# Decay rate, efficiency and pulse area of a transmon source from its photon statistics

## Question

I drive a transmon single-photon source with resonant square pulses of length $T=$ 10 ns. I record the mean detected photon number per pulse, $m=\langle n\rangle$, and the pulsed correlation $G\equiv g^{(2)}[0]=\langle n(n-1)\rangle/\langle n\rangle^2$. The readings below are made up for the exercise, and their errors are independent standard deviations.

| Setting | Nominal area | $m$ | $G$ |
|---|---|---|---|
| a | $\pi$ | 0.402 ± 0.002 | 0.0134 ± 0.0006 |
| b | $3\pi/2$ | 0.186 ± 0.002 | not recorded |
| c | $2\pi$ | not recorded | 14.3 ± 0.7 |

I know neither the decay rate $\Gamma$ nor the detection efficiency $\eta$. My true pulse areas are the nominal ones times an unknown common factor $s$ between 0.9 and 1.1. Can I get all three parameters, with error bars? And does my $2\pi$ pulse emit three times as many photon pairs as single photons?

## Answer

Settings a and b fix the three parameters, and setting c tests the inferred $\Gamma$ and $s$ jointly. The link between $G$ and $\Gamma$ is re-excitation: after an emission during the pulse, the rest of the pulse can excite the emitter again.

### Model

Treat the transmon as a two-level system that starts in $|g\rangle$ and decays radiatively at the population rate $\Gamma$, at zero temperature and without pure dephasing. During the pulse, in the rotating frame and the rotating-wave approximation,

$$H=\frac{\hbar\Omega}{2}\left(|e\rangle\langle g|+|g\rangle\langle e|\right).$$

No drive light or background is counted, the counting window covers the whole decay, and each photon is detected independently with probability $\eta$. The length $T$ carries no error. All inferred values belong to this model. Define

$$A=\Omega T,\qquad x=\Gamma T\ll1,\qquad u=t/T,\qquad S=\sin^2(A/2).$$

### Photon numbers to first order in $\Gamma T$

In the quantum-jump description, the state evolves between emissions under $H-\tfrac{i}{2}\hbar\Gamma|e\rangle\langle e|$, and each emission resets it to $|g\rangle$. Starting from $|g\rangle$, the excited amplitude without emission is

$$c_e(u)=-i\frac{A}{\mu}\,e^{-xu/4}\sin\frac{\mu u}{2},\qquad \mu=\sqrt{A^2-x^2/4}.$$

An excitation left at the end of the pulse decays into one more photon. Two emissions within the pulse have a probability of order $x^2$, so three histories produce photons at first order.

1. There is no emission during the pulse, and the emitter ends excited. This gives one photon, with probability $|c_e(1)|^2=(1-x/2)S$.
2. There is one emission at $u$, with probability $x\sin^2(Au/2)\,du$, and the emitter ends in $|g\rangle$, with probability $\cos^2[A(1-u)/2]$. This also gives one photon.
3. The same emission is followed by re-excitation, with probability $\sin^2[A(1-u)/2]$. This gives two photons.

The probabilities of emitting two photons and one photon are therefore

$$P_2=x\int_0^1\sin^2\frac{Au}{2}\,\sin^2\frac{A(1-u)}{2}\,du=xf,\qquad f=\frac18\left(2+\cos A-\frac{3\sin A}{A}\right),$$

$$P_1=\left(1-\frac x2\right)S+x\int_0^1\sin^2\frac{Au}{2}\,\cos^2\frac{A(1-u)}{2}\,du=S+\frac x8\left(\cos A-\frac{\sin A}{A}\right).$$

The mean emitted number is

$$N=P_1+2P_2=S+xh,\qquad h=\frac18\left(4+3\cos A-\frac{7\sin A}{A}\right).$$

Loss multiplies $\langle n\rangle$ by $\eta$ and $\langle n(n-1)\rangle$ by $\eta^2$, so it cancels in $G$. With each moment taken to first order, the forward model is

$$m=\eta\,(S+xh),\qquad G=\frac{2xf}{(S+xh)^2}.\tag{1}$$

For calibrated pulses this gives:

| Area | $P_1$ | $P_2$ | $G$, leading order |
|---|---|---|---|
| $\pi$ | $1-\Gamma T/8$ | $\Gamma T/8$ | $\Gamma T/4$ |
| $2\pi$ | $\Gamma T/8$ | $3\Gamma T/8$ | $48/(49\,\Gamma T)$ |

At $A=2\pi$ the first history drops out, and pairs outnumber single photons three to one.

### Inversion

For a trial value of $s$, the equation for $G_a$ is quadratic in $x$. The root that vanishes with $G_a$ is

$$x(s)=\frac{G_aS^2}{f-G_aSh+\sqrt{f\,(f-2G_aSh)}},$$

with $S$, $f$ and $h$ evaluated at $A=\pi s$. The efficiency cancels in the ratio of the means, which leaves one equation for $s$:

$$\frac{m_b}{m_a}=\frac{N(3\pi s/2)}{N(\pi s)}\quad\text{at }x=x(s).$$

Solving it numerically in your interval, and then using $\eta=m_a/N(\pi s)$, gives

$$s=1.0303,\qquad x=0.0496,\qquad \eta=0.400.$$

The shortcut $\Gamma T=4G_a$ would give 0.0536, which is 8% higher.

### How the errors carry through

Collect the data in $\mathbf y=(\ln m_a,\ln m_b,\ln G_a)$ and the parameters in $\mathbf p=(\ln\eta,\ln x,s)$. Small changes obey $\delta\mathbf y=J\,\delta\mathbf p$, with $J_{ij}=\partial y_i/\partial p_j$ from (1).

In the limit $x\to0$, $s\to1$ the derivatives are simple. At setting a, $S$ is stationary and $\partial_s\ln f=3$. At setting b, $\partial_s\ln S=-3\pi/2$. Hence

$$\delta\ln m_a=\delta\ln\eta,\qquad \delta\ln m_b=\delta\ln\eta-\frac{3\pi}{2}\delta s,\qquad \delta\ln G_a=\delta\ln x+3\,\delta s,$$

and inverting,

$$\delta s=\frac{2}{3\pi}\,\delta\ln\frac{m_a}{m_b},\qquad \delta\ln x=\delta\ln G_a-\frac2\pi\,\delta\ln\frac{m_a}{m_b}.$$

So setting b, on the slope of the Rabi oscillation, measures the area, and $G_a$ measures the decay rate. At the actual solution the inverse $K=J^{-1}$ is

$$K=\begin{pmatrix} 1.025 & -0.025 & -0.006 \\ -0.623 & 0.623 & 0.971 \\ 0.201 & -0.201 & 0.014 \end{pmatrix}.$$

The relative errors $\sigma_k$ of the three data are 0.50%, 1.08% and 4.48%. Since $\delta\mathbf p=K\,\delta\mathbf y$ and these errors are independent, the parameter covariance is

$$C_{ij}=\sum_kK_{ik}K_{jk}\,\sigma_k^2 .$$

Its diagonal gives the error bars:

| Parameter | Inferred value |
|---|---|
| $\Gamma/2\pi$ | 0.789 ± 0.035 MHz |
| $1/\Gamma$ | 202 ± 9 ns |
| $\eta$ | 0.400 ± 0.002 |
| $s$ | 1.0303 ± 0.0025 |

The reading $G_a$ supplies 97% of the variance of $\Gamma$, so that is the one to improve for a better decay rate.

### The error from stopping at first order

The same matrix converts the truncation error of (1) into a parameter shift. Let $\rho$ be the excited population and $v$ the coherence in quadrature with the drive. The Bloch equations during the pulse are $\rho'=Av-x\rho$ and $v'=A(\tfrac12-\rho)-xv/2$, with primes denoting $d/du$. For $\rho(0)=v(0)=0$,

$$\rho(u)=\frac{A^2}{2A^2+x^2}\left[1-e^{-3xu/4}\left(\cos\lambda u+\frac{3x}{4\lambda}\sin\lambda u\right)\right],\qquad\lambda=\sqrt{A^2-x^2/16}.$$

A drive lasting a fraction $u$ of the pulse yields on average $M(u)=\rho(u)+x\int_0^u\rho(w)\,dw$ photons. The earlier photon of any pair is emitted during the pulse and resets the emitter. To all orders in $x$, therefore,

$$m=\eta M(1),\qquad G=\frac{2x}{M(1)^2}\int_0^1\rho(u)\,M(1-u)\,du.$$

At the inferred parameters these expressions change $\mathbf y$ by a vector $\boldsymbol\Delta$ relative to (1). Keeping the data fixed requires the linearised correction $\delta\mathbf p=-K\boldsymbol\Delta$. It raises $\Gamma$ by 1.3%, and it moves each of the three parameters by less than half its standard deviation.

### The $2\pi$ pulse

When linearised in the parameters about their inferred values, a predicted quantity $Q$ has the variance $\sum_{ij}(\partial Q/\partial p_i)\,C_{ij}\,(\partial Q/\partial p_j)$. Equation (1) at $A=2\pi s$ predicts

$$G_c=13.9\pm0.9,$$

which agrees with your unused reading, 14.3 ± 0.7, within one combined standard deviation. Assuming $s=1$ would instead give $G_c=12/(49G_a)=$ 18.3 ± 0.8 at leading order, more than three combined standard deviations too high.

At the inferred parameters the first-order probabilities are $P_1=$ 0.0149 and $P_2=$ 0.0179, so

$$P_2/P_1=1.20\pm0.12.$$

**Your pulse does not reach three to one.** With $s=1+\epsilon$, the overshoot leaves a population $S\simeq\pi^2\epsilon^2$ that decays into single photons and competes with $x/8$. For small $x$ and $\epsilon$ of order $\sqrt x$,

$$\frac{P_2}{P_1}\simeq\frac{3}{1+8\pi^2\epsilon^2/x},$$

and your parameters give $8\pi^2\epsilon^2/x=$ 1.5. Dividing the drive amplitude by $s$ restores the ratio 3 at the source.

The three-to-one ratio is the top of a narrow peak: an area error of only 2.5% in either direction halves it. The plot shows the first-order $P_2/P_1$ of the nominal $2\pi$ pulse against $s$, with $x=$ 0.0496 held fixed, together with the small-$\epsilon$ form, which follows it closely. Your $s=$ 1.0303 lies on the flank, where pairs only just outnumber single photons.

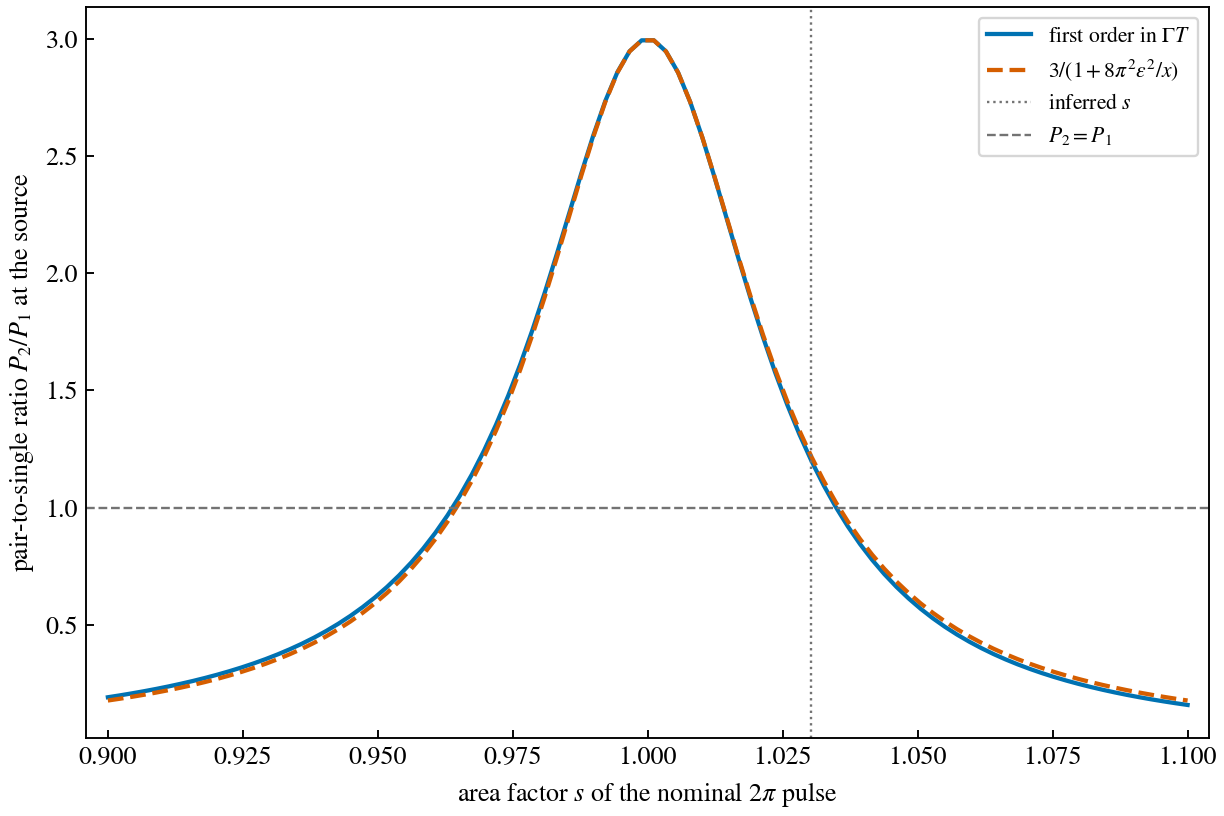

At the detector, a pair survives with probability $\eta^2$ and turns into a single count with probability $2\eta(1-\eta)$. For a calibrated $2\pi$ pulse, the ratio of double to single counts is then

$$\frac{\eta^2P_2}{\eta P_1+2\eta(1-\eta)P_2}=\frac{3\eta}{7-6\eta}.$$

This is 0.26 at your efficiency, and it exceeds 1 for $\eta>7/9$.